# Appendix A. Suppression of uncorrectable errors by column interleaving

## A.1 Model and result

Consider one row of a FinFET SRAM, that is, the cells along one word line, with the columns numbered by an integer $c$. An *event* is the passage of one heavy ion that flips at least one cell. The memory stores code words of a single-error-correcting (SEC) code, and data bits and check bits are treated alike. The model has six premises.

1. **Contiguity.** An event flips the $L$ adjacent cells $c=s,s+1,\dots,s+L-1$ of one row and no others. This set of cells is called the run.
2. **Length law.** The length has the distribution $P(L=l)=(1-q)\,q^{\,l-1}$ for $l=1,2,\dots$, with $0<q<1$. The parameter $q$ depends neither on the starting column $s$ nor on the assignment of cells to words.
3. **Interleaving.** The row holds $I$ words, where $I$ is a positive integer called the interleaving depth. Column $c$ belongs to word number $c \bmod I$.
4. **No row ends.** The row is taken as unbounded, so that $c$ ranges over all integers and no run is cut short.
5. **Isolated events.** All words are free of errors before an event and are decoded before the next one.
6. **Decoder.** The decoder restores a word that has at most one wrong bit, and it changes at most one bit of any word.

By premise 6, a word with $m\ge2$ wrong bits keeps at least $m-1$ of them after decoding. An event is therefore *uncorrectable* if and only if it flips two or more bits of at least one word. Let $F(I)$ be the probability of this outcome per event. Since $P(L=1)=1-q$, the parameter $q$ is the fraction of events that flip more than one cell.

The result to be derived is

$$F(I)=q^{I}. \tag{A1}$$

For a tolerated fraction $\varepsilon$ with $0<\varepsilon<1$, the requirement $F\le\varepsilon$ is met if and only if

$$I\ \ge\ \frac{\ln\varepsilon}{\ln q},\qquad\text{so that}\qquad I_{\min}=\left\lceil\frac{\ln\varepsilon}{\ln q}\right\rceil . \tag{A2}$$

Here $\lceil x\rceil$ is the smallest integer not less than $x$. Angle brackets $\langle\cdot\rangle$ denote the average over events, and $i$ is the imaginary unit.

## A.2 First derivation: counting errors word by word

This route finds how many errors each word receives from a run of given length, turns that count into a condition on $L$, and sums the length law over the lengths that satisfy the condition.

### Errors per word

Divide the length by the depth with remainder:

$$L=aI+b,\qquad a\ge0,\qquad 0\le b<I,$$

with integers $a$ and $b$. Cut the run into $a$ blocks of $I$ consecutive columns, followed by a remainder of $b$ columns.

Two different columns of one block differ by less than $I$, so they have different residues modulo $I$. A block has $I$ columns and there are $I$ residues, so each block contains each residue once. The $a$ blocks thus put $a$ errors into every word. The $b$ columns of the remainder also have different residues, and they add one error to each of $b$ different words.

Hence $b$ words receive $a+1$ errors and the other $I-b$ words receive $a$ errors. A change of the starting column permutes the words cyclically and leaves these numbers unchanged. The largest number of errors in one word is $a$ if $b=0$ and $a+1$ if $b>0$. The two cases combine into

$$m_{\max}=\left\lceil\frac{L}{I}\right\rceil . \tag{A3}$$

### The critical length

The event is uncorrectable when $m_{\max}\ge2$. By (A3) this is equivalent to $L/I>1$, and since $L$ and $I$ are integers,

$$\text{the event is uncorrectable}\iff L\ge I+1 . \tag{A4}$$

A run of $I$ cells is thus corrected in full, with one error in each word. A run of $I+1$ cells is not, because its first and last cells belong to the same word.

### The tail of the length law

Different lengths are mutually exclusive outcomes, so their probabilities add. With the substitution $l=I+1+k$ and the geometric series, which converges for $0<q<1$,

$$F(I)=\sum_{l=I+1}^{\infty}(1-q)\,q^{\,l-1}=(1-q)\,q^{I}\sum_{k=0}^{\infty}q^{k}=q^{I}. \tag{A5}$$

This is (A1). Without interleaving, $I=1$, it gives $F=q$: every multi-cell event is then uncorrectable. Each additional interleaved word multiplies $F$ by $q$.

### The required depth

The logarithm is increasing, so $q^{I}\le\varepsilon$ is equivalent to $I\ln q\le\ln\varepsilon$. Division by the negative number $\ln q$ reverses the inequality and gives $I\ge\ln\varepsilon/\ln q$. Both logarithms are negative, so the quotient is positive. The smallest admissible integer is its ceiling, which proves (A2).

### The number of words lost

The same count gives the number $W$ of words that an event leaves uncorrected. It is zero for $L\le I$. For $I<L<2I$ one has $a=1$, and the $b=L-I$ words with two errors are lost. For $L\ge2I$ all $I$ words are lost. For $1\le k\le I$, therefore, $W\ge k$ is equivalent to $L\ge I+k$, which has probability $q^{I+k-1}$ by the sum in (A5). The mean of a non-negative integer variable is the sum of its tail probabilities, so

$$\langle W\rangle=\sum_{k=1}^{I}q^{I+k-1}=q^{I}\,\frac{1-q^{I}}{1-q}. \tag{A6}$$

## A.3 Second derivation: pair correlation and Fourier inversion

This route uses neither the count (A3) nor the critical length (A4). It expresses failure through the correlation between flipped cells and obtains that correlation from the spatial power spectrum of the error pattern.

### Failure as a difference of two pair counts

Let $x_c=1$ if the event flips cell $c$, and $x_c=0$ otherwise. The number of flipped pairs at separation $d$, and its average over events, are

$$g(d)=\sum_{c}x_c\,x_{c+d},\qquad G(d)=\langle g(d)\rangle . \tag{A7}$$

Both are even in $d$. Because $x_c^2=x_c$, we have $g(0)=L$.

Two cells belong to the same word when their separation is a multiple of $I$. The event is therefore uncorrectable if and only if $x_c\,x_{c+kI}=1$ for some column $c$ and some integer $k\ge1$. By contiguity, every cell between two flipped cells is flipped, so such a pair implies $x_{c+I}=1$. It is then enough to examine $k=1$. Define

$$y_c=x_c\,x_{c+I}.$$

The event is uncorrectable if and only if the set $Y$ of columns with $y_c=1$ is not empty.

The set $Y$ is the intersection of the run with a copy of itself shifted by $I$ columns. An intersection of two intervals is an interval or is empty. An interval with $r\ge1$ members contains $r-1$ pairs of neighbours, while the empty set has no members and no pairs. The number of members minus the number of neighbouring pairs,

$$U=\sum_c y_c-\sum_c y_c\,y_{c+1},$$

is thus 1 for an uncorrectable event and 0 for a correctable one.

The first sum is $g(I)$. The term of the second sum is

$$y_c\,y_{c+1}=x_c\,x_{c+1}\,x_{c+I}\,x_{c+I+1}.$$

Columns $c+1$ and $c+I$ lie between columns $c$ and $c+I+1$. If the two outer factors equal 1, contiguity makes the inner ones equal 1 as well. If either outer factor is 0, the product is 0. The term therefore equals $x_c\,x_{c+I+1}$, and the second sum is $g(I+1)$. The average of the indicator $U$ is the probability of failure:

$$F(I)=\langle U\rangle=G(I)-G(I+1). \tag{A8}$$

### The power spectrum of one event

Define the Fourier transform of the pattern by

$$X(\theta)=\sum_c x_c\,e^{-ic\theta},\qquad -\pi\le\theta\le\pi .$$

Multiplying $X$ by its complex conjugate and collecting the terms of equal separation gives $|X|^2=\sum_d g(d)\,e^{-id\theta}$. The exponentials are orthogonal on the interval, so

$$g(d)=\frac{1}{2\pi}\int_{-\pi}^{\pi}|X(\theta)|^2\,e^{id\theta}\,d\theta . \tag{A9}$$

For a contiguous run, multiplication of $X$ by $1-e^{-i\theta}$ cancels the interior terms and leaves one term from each end:

$$(1-e^{-i\theta})\,X(\theta)=e^{-is\theta}\,(1-e^{-iL\theta}).$$

Take the squared modulus and use $|1-e^{-iu}|^2=2(1-\cos u)$ for real $u$. The starting column drops out, and for $\theta\ne0$

$$|X(\theta)|^2=\frac{1-\cos L\theta}{1-\cos\theta}. \tag{A10}$$

### The mean spectrum

The average of (A10) requires the characteristic function $\varphi(\theta)=\langle e^{iL\theta}\rangle$. Premise 2 states that $P(L=1)=1-q$ and $P(L=l+1)=q\,P(L=l)$. Separating the term $l=1$ and shifting the index in the rest gives

$$\varphi=(1-q)\,e^{i\theta}+q\,e^{i\theta}\varphi,\qquad\text{hence}\qquad \varphi(\theta)=\frac{(1-q)\,e^{i\theta}}{1-q\,e^{i\theta}}.$$

Write $D=|1-qe^{i\theta}|^2=1-2q\cos\theta+q^2$. Multiplying numerator and denominator by $1-qe^{-i\theta}$ and taking the real part yields

$$\langle\cos L\theta\rangle=\frac{(1-q)(\cos\theta-q)}{D},\qquad 1-\langle\cos L\theta\rangle=\frac{(1+q)(1-\cos\theta)}{D}.$$

The factor $1-\cos\theta$ cancels against the denominator of (A10). The mean power spectrum is

$$S(\theta)=\langle|X(\theta)|^2\rangle=\frac{1+q}{1-2q\cos\theta+q^2}. \tag{A11}$$

### Inversion by residues

By (A9) at $d=0$, the non-negative function $|X|^2$ has the integral $2\pi L$. The mean of $L$ is finite, since $\sum_l l\,q^{\,l-1}$ converges by the ratio test. Fubini's theorem then allows the average and the integral in (A9) to be exchanged, so $G(d)$ is the Fourier coefficient of $S$.

Put $z=e^{i\theta}$, with $d\theta=dz/(iz)$ and $D=(1-qz)(z-q)/z$. The integral becomes one around the unit circle, taken anticlockwise:

$$G(d)=\frac{1+q}{2\pi i}\oint\frac{z^{d}\,dz}{(z-q)(1-qz)} .$$

For $d\ge0$ the integrand has two simple poles. The pole $z=q$ lies inside the circle and the pole $z=1/q$ lies outside. The residue theorem gives

$$G(d)=(1+q)\,\frac{q^{d}}{1-q^{2}}=\frac{q^{d}}{1-q}. \tag{A12}$$

At $d=0$ this is the mean length of a run, $\langle L\rangle=1/(1-q)$. Inserting (A12) into (A8),

$$F(I)=\frac{q^{I}-q^{I+1}}{1-q}=q^{I},$$

which is (A1) again.

### The required depth as a multiple of the correlation length

By (A12) the pair correlation is proportional to $e^{-d/\xi}$, with the correlation length, in columns,

$$\xi=-\frac{1}{\ln q}. \tag{A13}$$

The failure probability is $F=e^{-I/\xi}$. It is at most $\varepsilon$ when the bits of a word are at least $\ln(1/\varepsilon)$ correlation lengths apart, that is, when $I\ge\xi\ln(1/\varepsilon)$. Substituting (A13) recovers (A2). A tenfold reduction of $\varepsilon$ raises this lower bound by $\xi\ln10$ columns.

## A.4 A model FinFET array

Take a model array under three heavy-ion exposures, described by the assumed values $q$ = 0.2, 0.4 and 0.6. The column pitch is assumed to be $p$ = 200 nm, and the target is $\varepsilon$ = 0.001. All numbers in this section belong to this model. The last column of the table gives the distance $I_{\min}p$ between successive bits of one word.

| $q$ | $\langle L\rangle$ | $\xi$ | $\ln\varepsilon/\ln q$ | $I_{\min}$ | $F(I_{\min})$ | $F(I_{\min}-1)$ | $I_{\min}p$ (µm) |
|---|---|---|---|---|---|---|---|
| 0.2 | 1.25 | 0.621 | 4.29 | 5 | 3.20 × 10⁻⁴ | 0.00160 | 1.0 |
| 0.4 | 1.67 | 1.09 | 7.54 | 8 | 6.55 × 10⁻⁴ | 0.00164 | 1.6 |
| 0.6 | 2.50 | 1.96 | 13.5 | 14 | 7.84 × 10⁻⁴ | 0.00131 | 2.8 |

In each row the depth $I_{\min}$ meets the target and the next smaller depth misses it. In each row $I_{\min}$ also exceeds three times the mean length of a run.

To convert the fraction into a count, let $\sigma$ be the number of events per cell and per unit ion fluence. An array of $M$ cells exposed to a fluence $\Phi$ then has on average $\Phi\sigma M$ events, of which

$$N_{\mathrm u}=\Phi\,\sigma M\,q^{I} \tag{A14}$$

are uncorrectable, provided premise 5 holds throughout the exposure. Take $M$ = 10⁶ cells, $\Phi$ = 10⁷ cm⁻² and an assumed $\sigma$ = 10⁻¹⁰ cm², which give 1000 events on average. For $q$ = 0.4, the mean number of uncorrectable events is 400 without interleaving, 25.6 at $I=4$ and 0.655 at $I=8$.

## A.5 What each route assumes

Both routes use premises 5 and 6 to identify failure with two flipped bits in one word during one event. The other premises enter at different steps.

| Premise | Counting route | Correlation route |
|---|---|---|
| Contiguity | Lets the run be cut into blocks of $I$ columns | Reduces all same-word pairs to separation $I$, makes $Y$ an interval, and gives (A10) |
| Length law | Enters through the tail sum (A5) | Enters through $\varphi(\theta)$ and the finite mean length |
| Interleaving | Puts each word once into each block | Makes membership of the same word depend on separation alone |
| No row ends | Makes the flipped length equal to $L$ | Lets (A7) and the transform run over all integers |

### The counting route

The steps up to (A4) concern a single event and use no probability law. For any distribution of contiguous lengths they give

$$F(I)=P(L>I), \tag{A15}$$

with no condition on the moments of $L$. Conversely, if the length distribution does not depend on the depth, (A15) implies $P(L=l)=F(l-1)-F(l)$, with $F(0)=1$. If $F(I)=q^I$ at every depth, this difference is $(1-q)q^{\,l-1}$. For contiguous runs whose length distribution does not depend on the depth, a geometric overall distribution is thus necessary as well as sufficient for (A1) to hold at all depths.

One half of (A4) does not need the periodic assignment of premise 3. However the columns are shared among $I$ words, a run of $I+1$ or more cells puts two errors into some word, by the pigeonhole principle. Every assignment to $I$ words therefore has $F\ge q^I$, and the periodic one attains this minimum.

Since (A3) gives the largest number of errors in a word, the route also covers a decoder that restores up to $t$ wrong bits and changes at most $t$. Failure then means $\lceil L/I\rceil>t$, or $L>tI$. The uncorrectable fraction becomes $q^{tI}$, and the required depth obeys $I\ge\ln\varepsilon/(t\ln q)$.

Premise 4 can be replaced by a finite row. Let each word have $n$ bits, so that the row has $N=nI$ columns, numbered from $0$ to $N-1$. Let $s$ be uniform over these columns and independent of $L$, and let the run stop at the last column. The flipped length is $\min(L,N-s)$. By (A4), failure requires both $L>I$ and $N-s>I$. The second condition holds for $N-I$ of the $N$ starting columns, so

$$F_{\mathrm{row}}=\frac{N-I}{N}\,q^{I}=\left(1-\frac1n\right)q^{I}. \tag{A16}$$

With this rule at the row end, the depth (A2) remains sufficient.

### The correlation route

Equation (A8) holds for any distribution of contiguous lengths with a finite mean. That condition keeps $G(d)\le\langle L\rangle$ finite and justifies the exchange of average and integral. The route needs two values of the pair correlation, $G(I)$ and $G(I+1)$. The geometric law supplies the single pole inside the unit circle, and with it the single exponential in (A12).

The two routes agree for every such distribution. A run of length $L$ contains $g(d)=\max(L-d,0)$ pairs at separation $d\ge0$. The difference $g(I)-g(I+1)$ is then 1 for $L>I$ and 0 otherwise, so (A8) coincides with (A15).

Neither equality extends to arbitrary patterns with gaps. For $I\ge2$, take an event that flips just the two cells $c$ and $c+2I$. It is uncorrectable, although it flips no more than $I$ cells and has $g(I)-g(I+1)=0$.

The pair correlation still gives a bound without contiguity. For any finite pattern in the row, the number of flipped pairs that share a word is $\sum_{k\ge1}g(kI)$. This number is at least 1 in an uncorrectable event and is 0 otherwise. Averaging gives

$$F(I)\le\sum_{k=1}^{\infty}G(kI), \tag{A17}$$

where $G$ is the pair correlation of the patterns in question. For the runs of premises 1 and 2, the right side is $q^I/[(1-q)(1-q^I)]$, which exceeds (A1) by the factor $1/[(1-q)(1-q^I)]$.

### Assumptions common to both routes

**One value of $q$.** Suppose that several classes of ions contribute fractions $w_k$ of the events, with $\sum_k w_k=1$, and that each class has a geometric law with its own $q_k$. The law of total probability gives

$$F(I)=\sum_k w_k\,q_k^{\,I}\ \ge\ \bar q^{\,I},\qquad \bar q=\sum_k w_k\,q_k . \tag{A18}$$

The inequality is Jensen's, applied to the function $q^I$, which is convex for $I\ge1$. The number $\bar q$ is the overall fraction of multi-cell events. Inserting it into (A2) gives a necessary depth, which need not be sufficient.

In the model array, let an assumed fraction 0.1 of the events have $q$ = 0.6 and the rest have $q$ = 0.2. Then $\bar q$ = 0.24, and (A2) returns a depth of 5 for $\varepsilon$ = 0.001. At that depth (A18) gives $F$ = 0.00806, which misses the target. The smallest depth that meets it is 10.

On a logarithmic scale each single value of $q$ gives a straight line $F=q^I$, whereas the mixture bends upward from the line $\bar q^{\,I}$ and crosses the target $\varepsilon$ = 0.001 at a much greater depth. The figure treats $I$ as continuous and shows the two classes, $q$ = 0.2 and $q$ = 0.6, alone and mixed, with a fraction 0.1 of the events in the second. At large depth the mixture runs parallel to the line for $q$ = 0.6, so the rarer class with the longer runs sets the required depth.

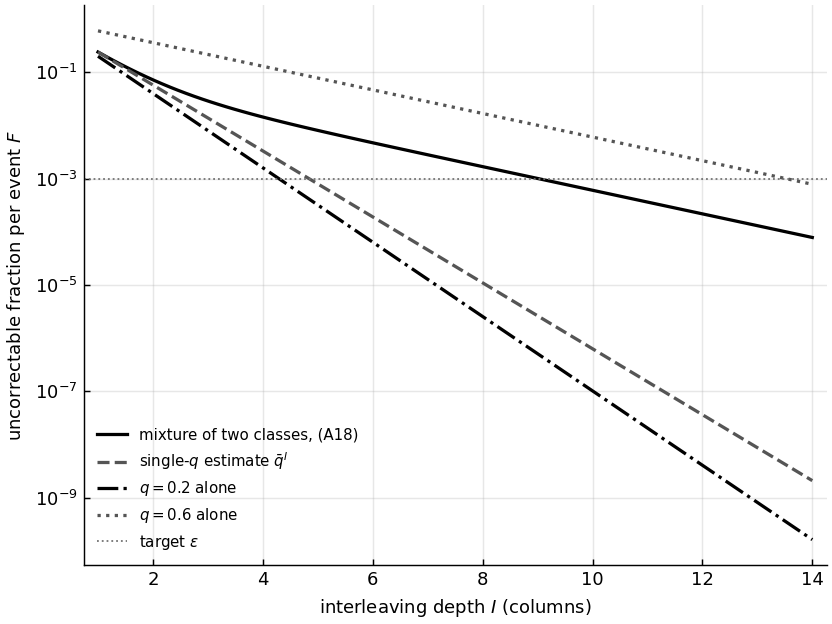

**Normalisation per event.** Both routes give each event the same weight, whatever its length. If each flipped cell is given the same weight instead, an event counts in proportion to $L$. Using $P(L=I+k)=q^I P(L=k)$ for $k\ge1$, the fraction of flipped cells that belong to uncorrectable events is

$$F_{\mathrm{cell}}=\frac{1}{\langle L\rangle}\sum_{l=I+1}^{\infty}l\,P(L=l)=\frac{q^{I}\,(I+\langle L\rangle)}{\langle L\rangle}=q^{I}\,[1+I(1-q)]. \tag{A19}$$

For the model with $q$ = 0.4 and $I$ = 8, this fraction is 0.00380, which lies above $\varepsilon$, while the fraction per event, 6.55 × 10⁻⁴, lies below it.